Dear colleague,

Under the premises below, a stable Dirac-Hartree-Fock solution has its energy at a saddle point: lowest against mixing among electron spinors, highest against mixing of occupied with negative-energy spinors. I derive this for a single determinant, carry the curvature over to CASSCF, and put numbers into a model of Bi$_2$.

## 1. Premises and conventions

The nuclei are fixed. The spinors span a finite orthonormal four-component basis, and $h$ is the Dirac Hamiltonian of one electron in the nuclear field. The electrons repel through the Coulomb interaction $v(r_{12})=e^2/(4\pi\varepsilon_0 r_{12})$, with

$$(xy|zw)=\iint x^\dagger(1)y(1)\,v(r_{12})\,z^\dagger(2)w(2)\,d1\,d2 .$$

A projector $\Lambda_+$ selects the electron spinors, and its complement $\Lambda_-$ holds the negative-energy spinors. The number of electrons is fixed, the spinors in $\Lambda_-$ are empty, and vacuum polarisation is left out of the Hamiltonian. The labels are

- $i,j$: occupied spinors, in $\Lambda_+$;
- $a$: virtual spinors, in $\Lambda_+$;
- $r,s$: negative-energy spinors, in $\Lambda_-$.

The no-pair Hamiltonian is $\Lambda_+H\Lambda_+$, with the projector applied to every electron. For a state $\Phi$ built from spinors in $\Lambda_+$ we have $\Lambda_+\Phi=\Phi$, so its energy is $\langle\Phi|H|\Phi\rangle$. The projector therefore acts through the set of states that it admits.

For a determinant with density matrix $P=\sum_i|i\rangle\langle i|$ this energy is

$$E[P]=\mathrm{Tr}\,hP+\tfrac12\mathrm{Tr}\,P\,G[P],$$
$$G[P]_{xy}=\sum_{zw}P_{wz}\big[(xy|zw)-(xw|zy)\big].$$

The Fock matrix is $F=h+G[P]$. Exchanging the two electron labels in the integrals shows that $\mathrm{Tr}\,A\,G[B]=\mathrm{Tr}\,B\,G[A]$. Since $E$ is quadratic in $P$, a change $\delta P$ gives, without remainder,

$$E[P+\delta P]=E[P]+\mathrm{Tr}\,F\,\delta P+\tfrac12\mathrm{Tr}\,\delta P\,G[\delta P]. \tag{1}$$

## 2. Stationarity with respect to the projector

Turn the spinors by $e^{\kappa}$ with $\kappa^\dagger=-\kappa$. The projector becomes $e^{\kappa}\Lambda_+e^{-\kappa}$ and the density matrix becomes

$$P(\kappa)=P+[\kappa,P]+\tfrac12[\kappa,[\kappa,P]]+\dots \tag{2}$$

Rotations inside $\Lambda_+$ leave the projector as it is. The projector moves through the elements $\kappa_{ri}$ and $\kappa_{ra}$. The second kind mixes two empty spinors and, taken alone, leaves $P$ unchanged. For the first kind,

$$\kappa=\sum_{ri}\big(\kappa_{ri}|r\rangle\langle i|-\kappa_{ri}^*|i\rangle\langle r|\big),$$
$$D\equiv[\kappa,P]=\sum_{ri}\big(\kappa_{ri}|r\rangle\langle i|+\kappa_{ri}^*|i\rangle\langle r|\big).$$

By (1) the first-order energy change is

$$\delta E=\mathrm{Tr}\,F D=2\,\mathrm{Re}\sum_{ri}\kappa_{ri}F_{ir}.$$

The choice $\kappa_{ri}=\eta F_{ri}$ with small real $\eta$ turns this into $2\eta\sum_{ri}|F_{ri}|^2$. It vanishes if and only if

$$F_{ri}=0\quad\text{for all } r,i. \tag{3}$$

This is Mittleman's condition for one determinant. Minimising over determinants inside a fixed $\Lambda_+$ gives, by the same steps with $a$ in place of $r$,

$$F_{ai}=0\quad\text{for all } a,i. \tag{4}$$

Together, (3) and (4) say that $F$ does not connect the occupied spinors to any empty one. They leave $F_{ra}$ undetermined, because the energy of the determinant does not depend on how the empty space is divided into virtual and negative-energy spinors. The Dirac-Hartree-Fock (DHF) projector completes the division by a further choice: diagonalise $F$ in the occupied and in the empty space, and let $\Lambda_+$ contain all eigenvectors above a cut in the gap between the two branches. I assume that such a gap exists and that all occupied eigenvalues lie above it. This choice makes $F_{ra}=0$ as well, and it satisfies (3) and (4). From here on the spinors are these eigenvectors, with eigenvalues $\varepsilon$.

## 3. Turning one occupied spinor

Replace $|i\rangle$ by $|i'\rangle=\cos\theta\,|i\rangle+\sin\theta\,|r\rangle$ and keep the other occupied spinors. The interaction of $i'$ with itself is $(i'i'|i'i')-(i'i'|i'i')=0$. The energy therefore depends on $i'$ through a single expectation value:

$$E(\theta)=\text{constant}+\langle i'|f|i'\rangle,\qquad f=h+G\big[P-|i\rangle\langle i|\big].$$

The matrices $f$ and $F$ differ by the field of spinor $i$. This gives

$$f_{ii}=F_{ii},\qquad f_{ri}=F_{ri},\qquad f_{rr}=F_{rr}-(J_{ir}-K_{ir}),$$

where $J_{ir}=(ii|rr)$ and $K_{ir}=(ir|ri)$. Using (3), we find for every angle

$$E(\theta)=E(0)-\sin^2\theta\,\big(\varepsilon_i-\varepsilon_r+J_{ir}-K_{ir}\big). \tag{5}$$

The curvature follows by differentiating twice:

$$\frac{d^2E}{d\theta^2}\Big|_0=-2\big(\varepsilon_i-\varepsilon_r+J_{ir}-K_{ir}\big). \tag{6}$$

Its sign is fixed. Written out over the spinor components $\mu,\nu$,

$$J_{ir}-K_{ir}=\tfrac12\sum_{\mu\nu}\iint v(r_{12})\,\big|i_\mu(1)r_\nu(2)-r_\mu(1)i_\nu(2)\big|^2d1\,d2\;\ge 0,$$

and $\varepsilon_i>\varepsilon_r$ by the choice of the cut. Each such rotation lowers the energy.

To read off the size, count energies with the rest energy included and write $\varepsilon_i=mc^2-b_i$ and $\varepsilon_r=-mc^2-w_r$. Then

$$\frac{d^2E}{d\theta^2}\Big|_0=-4mc^2+2b_i-2w_r-2(J_{ir}-K_{ir}). \tag{7}$$

The curvature is near $-4mc^2$ when $|b_i-w_r-J_{ir}+K_{ir}|$ is small compared with $2mc^2$. The number 4 has two origins: the gap supplies $2mc^2$, and the second derivative of $\sin^2\theta$ supplies another 2. The energy itself falls as $-2mc^2\theta^2$ to leading order.

The same algebra for a virtual spinor gives the curvature $2(\varepsilon_a-\varepsilon_i-J_{ai}+K_{ai})$. A positive orbital gap does not by itself make this positive, since $J_{ai}-K_{ai}\ge0$ enters with a minus sign. The minimum against electron-electron rotations is thus a property of a stable solution, which I take as a premise in section 5.

## 4. A free electron as a check

For momentum $p$ along one axis, the Dirac matrix at fixed spin direction is

$$h=\begin{pmatrix}mc^2&cp\\cp&-mc^2\end{pmatrix}.$$

The trial spinor $(\cos\varphi,\sin\varphi)$ has the energy $E(\varphi)=mc^2\cos2\varphi+cp\sin2\varphi$. It is stationary at $\tan2\varphi=p/(mc)$. On the positive branch the energy there is $\sqrt{m^2c^4+c^2p^2}$, and the second derivative is $-4\sqrt{m^2c^4+c^2p^2}$. The electron state is the maximum of this curve, and for $p\to0$ its curvature tends to $-4mc^2$, in agreement with (7).

## 5. All rotations together: the minimax

Now let all $\kappa_{ri}$ act at once. Multiplying out the double commutator gives

$$\tfrac12[\kappa,D]=\sum_{rsi}\kappa_{ri}\kappa_{si}^*|r\rangle\langle s|-\sum_{rij}\kappa_{ri}^*\kappa_{rj}|i\rangle\langle j| .$$

Inserting (2) in (1), with $F$ diagonal, yields the second-order energy

$$E_2=-\sum_{ri}(\varepsilon_i-\varepsilon_r)|\kappa_{ri}|^2+\tfrac12\mathrm{Tr}\,D\,G[D]. \tag{8}$$

Let $\Delta$ be the smallest value of $\varepsilon_i-\varepsilon_r$. Let $g$ be the largest value of $\tfrac12\mathrm{Tr}\,D\,G[D]$ under the condition $\sum|\kappa_{ri}|^2=1$; it exists because the basis is finite. Then

$$E_2\le-(\Delta-g)\sum_{ri}|\kappa_{ri}|^2 .$$

For $g<\Delta$, which I take as a premise, the energy has a strict maximum against all occupied-negative rotations.

It remains to combine the two kinds of rotation. Collect the real and imaginary parts of the $\kappa_{ai}$ in a vector $x$ and those of the $\kappa_{ri}$ in a vector $y$. First turn the determinant inside $\Lambda_+$ by $x$, then turn $\Lambda_+$ by $y$. The product of the two rotations differs from a single exponential of the sum by commutators of second and higher order. A second-order commutator reaches the second-order energy through the gradient, which is zero. Hence

$$E=E_{\rm DHF}+x^TAx+2x^TCy+y^TBy+\dots$$

Here $B$ is negative definite by the bound above. The premise of a stable solution says that $A$ is positive definite. For a fixed projector, that is for fixed $y$, the minimum over $x$ lies at $x=-A^{-1}Cy$, and the relaxed energy is

$$W(y)=E_{\rm DHF}+y^T\big(B-C^TA^{-1}C\big)y+\dots \tag{9}$$

The relaxation term $-C^TA^{-1}C$ has no positive eigenvalue, so it cannot undo the negative sign of $B$. The relaxed energy has its maximum at $y=0$.

The elements $\kappa_{ra}$ do not disturb this. If they alone are turned on, $P$ stays the same and remains stationary, so the energy stays at $E_{\rm DHF}$. For small $\kappa_{ra}$ the curvature in $y$ remains negative by continuity. Locally, therefore,

$$E_{\rm DHF}=\max_{\Lambda_+}\;\min_{\Phi\in\Lambda_+}\langle\Phi|H|\Phi\rangle, \tag{10}$$

where $\Phi$ runs over determinants. The maximum is flat along the division of the empty space and strict along the occupied-negative rotations.

## 6. From one determinant to CASSCF

In CASSCF, $\Phi$ is a normalised combination of all determinants that the active electrons can form in the active spinors. Its coefficients make the energy stationary, so

$$\langle\Psi|H|\Phi\rangle=E\,\langle\Psi|\Phi\rangle\quad\text{for every }\Psi\text{ in the active space of determinants.} \tag{11}$$

Let $t$ be an active spinor with occupation $n_t=\langle\Phi|\hat n_t|\Phi\rangle>0$, where $\hat n_t=a_t^\dagger a_t$. Mixing it with $r$ is generated by $X=a_r^\dagger a_t-a_t^\dagger a_r$, so that $\Phi(\theta)=e^{\theta X}\Phi$. Because $r$ is empty in $\Phi$,

$$X\Phi=a_r^\dagger a_t\Phi,\qquad X^2\Phi=-a_t^\dagger a_r a_r^\dagger a_t\Phi=-\hat n_t\Phi .$$

The first derivative of the energy is $2\,\mathrm{Re}\langle\Phi|H|a_r^\dagger a_t\Phi\rangle$. Stationarity for every phase of $r$ requires this matrix element to vanish, which replaces (3). The second derivative is

$$\frac{d^2E}{d\theta^2}\Big|_0=2\langle X\Phi|H|X\Phi\rangle+2\,\mathrm{Re}\langle X^2\Phi|H|\Phi\rangle .$$

The state $X\Phi$ has squared norm $n_t$. Call its mean energy after normalisation $E_r^{(t)}$; the first term is then $2n_tE_r^{(t)}$. The operator $\hat n_t$ keeps each determinant or removes it, so $\hat n_t\Phi$ belongs to the active space of determinants, and (11) makes the second term $-2n_tE$. Together,

$$\frac{d^2E}{d\theta^2}\Big|_0=-2n_t\big(E-E_r^{(t)}\big). \tag{12}$$

For a single determinant $n_t=1$, and (5) at $\theta=\pi/2$ gives $E-E_r^{(i)}=\varepsilon_i-\varepsilon_r+J_{ir}-K_{ir}$, so (12) returns to (6). In general, moving one electron to $r$ costs about $-2mc^2$ when the other energies are small compared with the gap. The curvature is then near $-4mc^2n_t$: the occupation scales it.

## 7. Numbers for a model of Bi$_2$

Take a model CASSCF for Bi$_2$ with two active electrons in a bonding Kramers pair $g,\bar g$ and an antibonding pair $u,\bar u$. All other electrons are frozen and enter through effective one-electron energies. The rest energy $mc^2$ is subtracted for each electron. All energy parameters are assumed, so the results are the model's:

| Assumed parameter | Value (eV) |
|---|---|
| one-electron energy $h_g$ | −12 |
| one-electron energy $h_u$ | −10 |
| repulsion $J$ within either pair | 6 |
| coupling $K$ between the two pair configurations | 1 |
| shift $w$ in $h_r=-2mc^2-w$ | 20 |
| repulsion minus exchange, $q$, between $r$ and the remaining active electron | 10 |

The wave function is $\Phi=c_g|g\bar g\rangle+c_u|u\bar u\rangle$, with the matrix

$$\begin{pmatrix}2h_g+J&K\\K&2h_u+J\end{pmatrix}.$$

With $\delta=h_u-h_g$ and $S=\sqrt{\delta^2+K^2}$, its lower root and the occupations per spinor are

$$E=h_g+h_u+J-S,\qquad n_g=\tfrac12\Big(1+\frac{\delta}{S}\Big),\qquad n_u=\tfrac12\Big(1-\frac{\delta}{S}\Big).$$

This gives $E$ = −18.2 eV, $n_g$ = 0.947 and $n_u$ = 0.0528.

Now turn one spinor $t$ ($g$ or $u$) towards $r$ and hold its Kramers partner. Removing $t$ from $\Phi$ leaves one electron in the partner, with energy $h_t$. Hence $E_r^{(t)}=h_t+h_r+q$, and (12) becomes

$$\frac{d^2E}{d\theta^2}\Big|_0=-2n_t\big(2mc^2+E-h_t+w-q\big).$$

For comparison, an electronic variation that rotates $\Phi$ by an angle towards the upper root has the curvature $2(E_{\rm upper}-E)=4S$.

| Variation | Curvature | Energy change at 0.001 rad |
|---|---|---|
| $g$ towards $r$ | −1.94 MeV | −0.968 eV |
| $u$ towards $r$ | −0.108 MeV | −0.0539 eV |
| $\Phi$ towards the upper root | 8.94 eV | 4.47 × 10⁻⁶ eV |

The energy changes are half the curvature times the squared angle. The two curvatures towards $r$ differ from $-4mc^2n_t$ by relative amounts of 3.7 × 10⁻⁶ for $g$ and 1.7 × 10⁻⁶ for $u$. Their signs are opposite to that of the electronic curvature, so the optimisation must go uphill towards $r$ and downhill among the electronic variations. The antibonding spinor has the weaker curvature of the two because its occupation is smaller.

As the coupling $K$ grows, the curvature towards $r$ weakens for $g$ and strengthens for $u$, while both stay negative. The figure shows these two curvatures from (12) against $K$, with $h_g$ = −12 eV, $h_u$ = −10 eV and the other parameters held at their assumed values. The curves approach $-2mc^2$ from opposite sides, the value near which the curvature lies at half occupation, $n_t=1/2$.

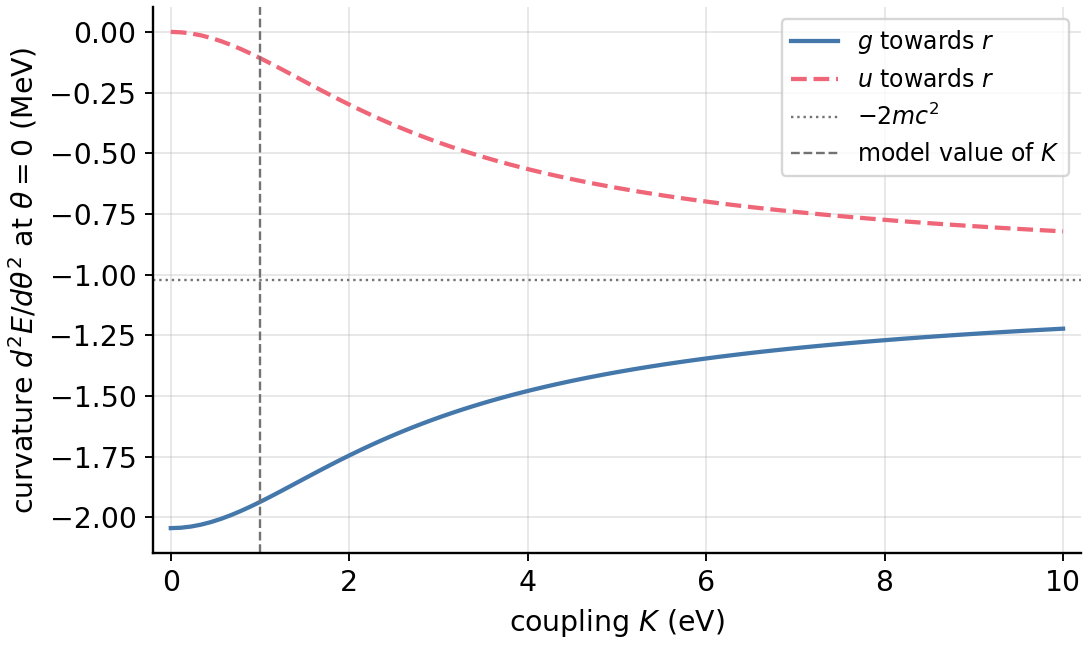

